# Growth per cycle from areal mass and metal atom density

One platinum ALD cycle is a pulse of MeCpPtMe$_3$, a purge, a pulse of oxygen and a second purge. X-ray fluorescence gives the areal mass of platinum on the wafer. How far did the film surface rise in one cycle?

**Conventions.** Areas are projected areas of a flat substrate. The thickness $h$ is the mean height of the film's top surface above the substrate. The growth per cycle, $G$ or GPC, is the gain in $h$ over one complete cycle. Growth is steady: each cycle adds the same film mass $m$ per area and the same number $c$ of metal atoms per area. The film has density $\rho$ and a formula unit of molar mass $M$ with $z$ metal atoms. The result to be derived is

$$G=\frac{m}{\rho}=\frac{cM}{z\rho N_A}.$$

## Route 1: shift the density profile

Average the film's density over each horizontal plane. Near a rough surface this average falls from $\rho$ to zero. Let a reference level $h_r$ move with the surface, and write the profile as $F(y-h_r)$, where $y$ is height. For some roughness length $b$,

$$F(s)=\rho\ \text{ for } s\le -b,\qquad F(s)=0\ \text{ for } s\ge b.$$

Assume also that the surface keeps its statistical shape from cycle to cycle: one cycle shifts both the profile and the distribution of surface heights upward by $G$.

**Pause and predict.** Will the mass gain depend on the shape of $F$ between $-b$ and $b$?

Choose a fixed height $y_0\le h_r-b$, inside the film, below which the cycle changes nothing. The mass gained per area is

$$m=\int_{y_0}^{\infty}\left[F(y-h_r-G)-F(y-h_r)\right]dy.$$

Substitute $s=y-h_r-G$ in the first term and $s=y-h_r$ in the second:

$$m=\int_{y_0-h_r-G}^{\infty}F(s)\,ds-\int_{y_0-h_r}^{\infty}F(s)\,ds
=\int_{y_0-h_r-G}^{y_0-h_r}F(s)\,ds.$$

The remaining interval has length $G$ and lies where $F=\rho$. Therefore

$$m=\rho G,\qquad G=\frac{m}{\rho}.$$

The shape of the rough region has cancelled.

**Pause and predict.** If you know $c$ instead of $m$, do you multiply or divide by $z$ to count formula units?

Each formula unit uses $z$ metal atoms, so you divide. A cycle adds $c/z$ formula units per area, each of mass $M/N_A$:

$$m=\frac{c}{z}\,\frac{M}{N_A},\qquad G=\frac{cM}{z\rho N_A}.$$

## Route 2: count filled crystal cells

Now start from atoms. Let the film be a crystal whose primitive cell has volume $V$ and contains $p$ metal atoms. Choose two primitive vectors parallel to the substrate. They span an area $A$, and the third vector completes the cell. The cells then form slabs of thickness

$$d=\frac{V}{A}.$$

Let $\theta_j$ be the fraction of slab $j$ that is filled. The filled cells stand in columns without gaps, so the mean height is

$$h=d\sum_j\theta_j.$$

A full slab holds $p/A$ metal atoms per area. The total metal areal density is therefore

$$C=\frac{p}{A}\sum_j\theta_j.$$

**Pause and predict.** Eliminate the sum. Which property of the chosen crystal plane survives?

None does:

$$h=\frac{dA}{p}\,C=\frac{V}{p}\,C.$$

Subtract the values before and after one cycle. Since $C$ rises by $c$,

$$G=\frac{V}{p}\,c.$$

The cell contains $p/z$ formula units, so its density is

$$\rho=\frac{p}{z}\,\frac{M}{N_AV},\qquad \frac{V}{p}=\frac{M}{z\rho N_A}.$$

Insert this volume per metal atom:

$$G=\frac{cM}{z\rho N_A}.$$

The added mass per area is the number of added cells per area, $c/p$, times the cell mass $\rho V$. Thus $m=\rho Vc/p=\rho G$, which returns $G=m/\rho$.

## Work through a platinum film

Take these made-up fluorescence readings, calibrated as platinum mass per area:

| Cycles | Areal mass (mg/m²) |
|---:|---:|
| 200 | 168 |
| 300 | 273 |
| 400 | 378 |

The model film is pure platinum, with an assumed density of 21 g/cm³. Its formula unit is one Pt atom, so $z=1$ and $M/N_A$ is the atomic mass, 195.08 amu.

**Pause and predict.** Should you divide the last reading by its cycle count, or take the slope?

Take the slope, because $m$ is the gain per steady cycle. Both intervals give

$$m=\frac{\Delta\mu}{\Delta N}=1.05\ \text{mg/m}^2,$$

where $\mu$ is the areal mass after $N$ cycles. Hence

$$G=\frac{m}{\rho}=0.0500\ \text{nm}.$$

The straight line through the readings reaches zero mass at $N_0=40$ cycles. On that line $\mu/N=m(1-N_0/N)$, which is below $m$ for positive $N_0$. Dividing the last reading by its cycle count and by $\rho$ would give 0.0450 nm, an average that includes the offset.

Dividing the areal mass by the cycle count and by $\rho$ gives the average $\mu/(\rho N)$, plotted here against $N$ for the three readings and for their straight line, extended to both sides, with $\rho=21$ g/cm³, $m=1.05$ mg/m² and $N_0=40$ held fixed. The average climbs toward the slope value $G$ but stays below it throughout, and the gap narrows as the offset is spread over more cycles.

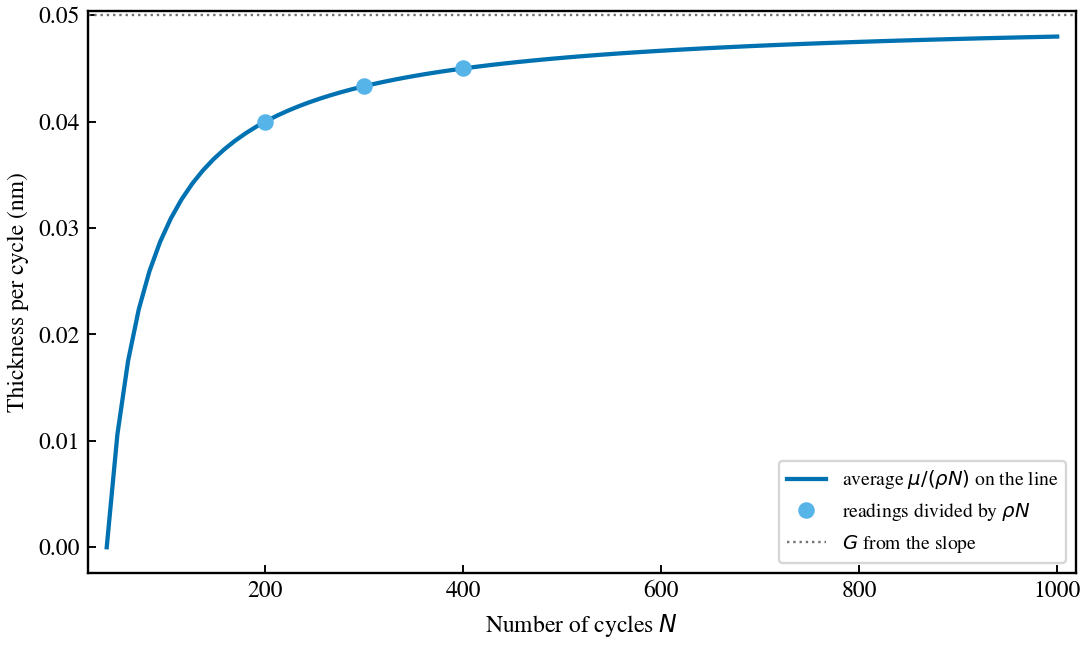

Now use atoms. The metal gain is

$$c=\frac{mN_A}{M}=3.24\ \text{nm}^{-2}.$$

Let the model film be face-centred cubic with (111) planes parallel to the substrate. Its cubic cell holds four atoms, so the assumed density fixes the cube edge:

$$a=\left(\frac{4M}{\rho N_A}\right)^{1/3}=0.395\ \text{nm}.$$

The primitive cell has $p=1$ and $V=a^3/4$. For (111) planes, $A=\sqrt3\,a^2/4$ and $d=a/\sqrt3=0.228$ nm.

**Pause and predict.** Does one cycle fill a whole plane?

The number of planes' worth of atoms added is $cA=0.219$, less than one. The mean height still rises by $cAd=0.0500$ nm, in agreement with the mass calculation. For (100) planes, $A=a^2/2$ and $d=a/2$. The product $Ad$ is again $a^3/4$, so $G$ is unchanged.

## Check which mass you have

For pure platinum, the platinum mass is the film mass. In a compound film, a platinum reading $m_{\mathrm{Pt}}$ leaves out the other elements. With $M_{\mathrm{Pt}}$ the molar mass of platinum, first find $c=m_{\mathrm{Pt}}N_A/M_{\mathrm{Pt}}$, then insert it:

$$G=\frac{m_{\mathrm{Pt}}}{\rho}\,\frac{M}{zM_{\mathrm{Pt}}}.$$

**Try it.** Keep the same platinum gain, but let the model film have the formula unit Pt$_3$O$_4$ and an assumed density of 10 g/cm³. Take the oxygen atomic mass as 16.00 amu. What are $z$ and $G$?

**Answer.** Here $z=3$ and $M=3M_{\mathrm{Pt}}+4M_{\mathrm{O}}$, where $M_{\mathrm{O}}$ is the molar mass of oxygen atoms. The result is $G=0.116$ nm. Dividing the platinum mass alone by the oxide density would give 0.105 nm, which omits the oxygen.

## What each route assumes

**Route 1** assumes that:

- the surface profile moves upward without changing its statistical shape;
- the film has a constant plane-averaged density $\rho$ beneath the rough region;
- material below $y_0$ does not change during the cycle;
- for the form with $c$, the added material has $z$ metal atoms per mass $M/N_A$.

It does not require a crystal. Voids may be present if $\rho$ is the density of the film with its voids included.

**Route 2** assumes that:

- the film is one crystal orientation built from identical, fully occupied cells;
- filled cells form columns without voids;
- $\rho$ is the density of that crystal;
- each cycle adds $c$ metal atoms per area in such cells.

It does not require the surface profile to keep its shape, because $h$ is proportional to $C$ for every set of fillings $\theta_j$ that the columns allow.

**One last prediction.** Keep the platinum mass gain, but let an assumed fraction $\phi=0.1$ of the film volume be empty. Does GPC rise or fall?

The film density becomes $\rho(1-\phi)$, where $\rho$ is the density of the solid part. Route 1 gives

$$G_\phi=\frac{m}{\rho(1-\phi)}=0.0556\ \text{nm}.$$

GPC rises. Route 2, applied with the dense crystal's cell volume, gives the thickness of the solid part alone, $(1-\phi)G_\phi=0.0500$ nm.